# Spin-photon coupling from a transverse field gradient: the weak-gradient assumption

## Statement

One electron occupies a silicon double quantum dot with one orbital and one valley state per dot. At zero detuning its Hamiltonian is

$$H=\tfrac12\left(2t\,\tau_x+E_z\,\sigma_z+b\,\sigma_x\tau_z\right),\qquad 0<E_z<2t,\quad t,b>0 .$$

Here $\tau_z=\pm1$ labels the left and right dot, $t$ is the tunnel coupling and $E_z$ the common Zeeman energy. The transverse Zeeman energy is $+b$ in one dot and $-b$ in the other, so $b$ is half their difference. A resonator mode $a$ couples to the charge through $g_c\tau_z(a+a^\dagger)$ with $g_c>0$. The spin qubit consists of the two lowest eigenstates $|0\rangle,|1\rangle$ of $H$, and $g_s=g_c|\langle1|\tau_z|0\rangle|$.

**Weak gradient.** For $b\ll 2t-E_z$,

$$g_s^{(0)}=g_c\,\frac{2t\,b}{4t^2-E_z^2}.$$

**Any gradient.** Without that assumption,

$$g_s=g_c\sin\frac{\varphi_++\varphi_-}{2},\qquad \varphi_\pm=\arctan\frac{b}{2t\pm E_z}.$$

**First correction.** Expansion in $b$ gives

$$g_s=g_s^{(0)}\left[1+\delta+O(b^4)\right],\qquad \delta=-\,b^2\,\frac{2t^2+E_z^2}{(4t^2-E_z^2)^2}.$$

The correction lowers the coupling. With $r=g_s^{(0)}/g_c$ it also reads

$$\delta=-r^2\left(\frac12+\frac{E_z^2}{4t^2}\right).$$

## Proof

**Two independent blocks.** Let $|\pm\rangle=(|L\rangle\pm|R\rangle)/\sqrt2$, so that $\tau_x|\pm\rangle=\pm|\pm\rangle$ and $\tau_z|\pm\rangle=|\mp\rangle$. The gradient term flips both the orbital and the spin. It therefore connects $|{-}{\downarrow}\rangle$ with $|{+}{\uparrow}\rangle$, and $|{-}{\uparrow}\rangle$ with $|{+}{\downarrow}\rangle$, each time with matrix element $b/2$. In these two ordered bases the blocks are

$$H_\pm=\frac12\begin{pmatrix}-(2t\pm E_z)&b\\ b&2t\pm E_z\end{pmatrix},$$

with the upper sign for the first pair. The lower eigenvalue of each block is $-\tfrac12\sqrt{(2t\pm E_z)^2+b^2}$, and its eigenvector is $(\cos\tfrac{\varphi_\pm}{2},\,-\sin\tfrac{\varphi_\pm}{2})$. The other two eigenvalues are positive, so the qubit states are

$$|0\rangle=\cos\tfrac{\varphi_+}{2}|{-}{\downarrow}\rangle-\sin\tfrac{\varphi_+}{2}|{+}{\uparrow}\rangle,$$

$$|1\rangle=\cos\tfrac{\varphi_-}{2}|{-}{\uparrow}\rangle-\sin\tfrac{\varphi_-}{2}|{+}{\downarrow}\rangle .$$

**Matrix element.** Since $\tau_z$ flips the orbital and leaves the spin unchanged,

$$\langle1|\tau_z|0\rangle=-\cos\tfrac{\varphi_-}{2}\sin\tfrac{\varphi_+}{2}-\sin\tfrac{\varphi_-}{2}\cos\tfrac{\varphi_+}{2}=-\sin\frac{\varphi_++\varphi_-}{2}.$$

Both angles lie between $0$ and $\pi/2$, so the magnitude is the sine itself. This proves the formula for any gradient.

**Where the assumption enters.** Define $x_\pm=b/(2t\pm E_z)$. The weak-gradient result follows from two replacements: $\arctan x_\pm\to x_\pm$, and the sine by its argument. They give

$$\frac{g_s^{(0)}}{g_c}=\frac{x_++x_-}{2}=\frac{2t\,b}{4t^2-E_z^2}.$$

The larger ratio is $x_-$, which is why the condition compares $b$ with $2t-E_z$. For positive arguments $\arctan x<x$ and $\sin x<x$, so both replacements overestimate the coupling.

**The next term.** Keeping cubic terms in both functions gives

$$\frac{g_s}{g_c}=\frac{x_++x_-}{2}-\frac{x_+^3+x_-^3}{6}-\frac{(x_++x_-)^3}{48}+O(b^5).$$

Division by the first term yields

$$\delta=-\frac{x_+^2-x_+x_-+x_-^2}{3}-\frac{(x_++x_-)^2}{24}=-\frac{3x_+^2-2x_+x_-+3x_-^2}{8}.$$

Now insert

$$x_+x_-=\frac{b^2}{4t^2-E_z^2},\qquad x_+^2+x_-^2=\frac{b^2(8t^2+2E_z^2)}{(4t^2-E_z^2)^2}.$$

The numerator becomes $3(8t^2+2E_z^2)-2(4t^2-E_z^2)=16t^2+8E_z^2$, and division by 8 gives the stated $\delta$. Substituting $b=r(4t^2-E_z^2)/(2t)$ gives the form in $r$. $\square$

## Size at large tunnelling

The setting has $2t/h=$ 30 GHz. A detuning offset $\epsilon$ changes the orbital splitting $\sqrt{4t^2+\epsilon^2}$ by $\epsilon^2/(4t)$ to lowest order, so a large $t$ reduces this effect of charge noise.

The model is completed by the assumed values $E_z/h=$ 6 GHz, $b/h=$ 1 GHz and $g_c/h=$ 50 MHz. Then:

- The weak-gradient coupling is $g_s^{(0)}/h=$ 1.74 MHz, with $r=$ 0.0347.
- The first correction lowers it by 0.0651 %, or 1.13 kHz.
- The formula for any gradient gives a reduction of 0.0650 %.

At these values of $t$ and $E_z$, the first correction reaches 1 % in magnitude when $b/h=$ 3.92 GHz.

Replacing the arctangents and the sine by their arguments overestimates the coupling, and the excess grows with the gradient. The figure shows this for $g_s/h$ against $b/h$, with $2t/h=$ 30 GHz, $E_z/h=$ 6 GHz and $g_c/h=$ 50 MHz held fixed. The straight weak-gradient line runs above the any-gradient curve, while the first correction follows that curve at small $b$ and falls below it at large $b$.

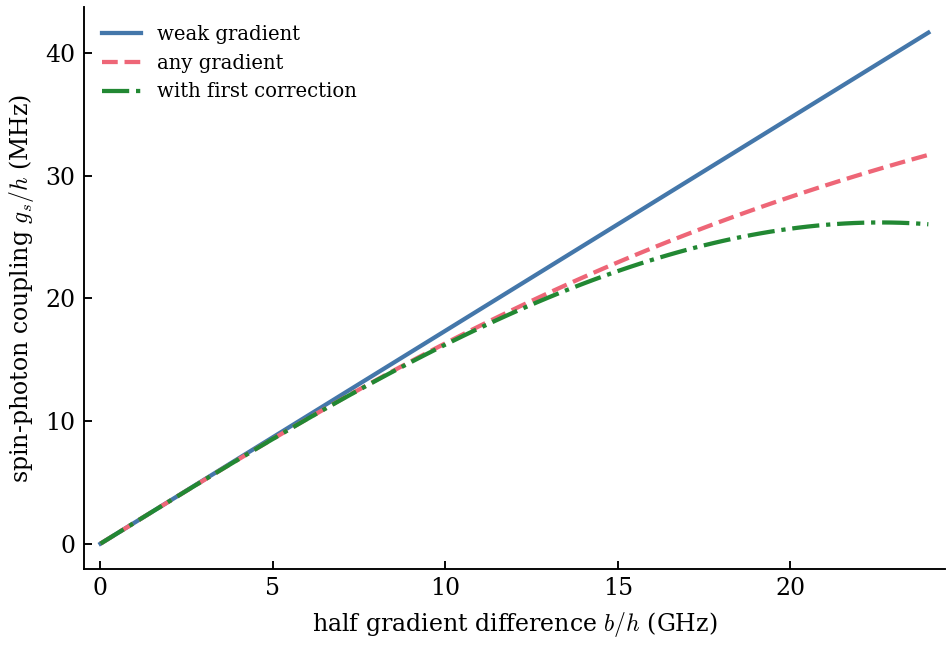

The spacing $2t-E_z$ matters as well as $t$. The next table keeps $t$, $b$ and $g_c$ and adds two further assumed Zeeman energies.

| $E_z/h$ (GHz) | $g_s^{(0)}/h$ (MHz) | Reduction, first correction (%) | Reduction, any-gradient formula (%) |
|---:|---:|---:|---:|
| 6 | 1.74 | 0.0651 | 0.0650 |
| 15 | 2.22 | 0.148 | 0.148 |
| 24 | 4.63 | 0.977 | 0.960 |

A Zeeman energy closer to $2t$ raises the coupling and the correction together.

## What large tunnelling does to the correction

**At fixed gradient.** With $u=4t^2$, the magnitude of the correction is $b^2(u/2+E_z^2)/(u-E_z^2)^2$. Its derivative with respect to $u$ is

$$-\,b^2\,\frac{u+5E_z^2}{2\,(u-E_z^2)^3}<0 .$$

Raising $t$ at fixed $b$ and $E_z$ therefore makes the weak-gradient formula more accurate at this order. For $2t\gg E_z$ the correction tends to $-b^2/(8t^2)$.

**At fixed coupling ratio.** If $b$ is increased along with $t$ to hold $r$ constant, the correction tends to $-r^2/2$ instead of zero. Since $0<E_z<2t$, its magnitude lies between $r^2/2$ and $3r^2/2$. The ratio $g_s^{(0)}/g_c$ thus bounds the first correction without separate knowledge of $t$, $E_z$ and $b$.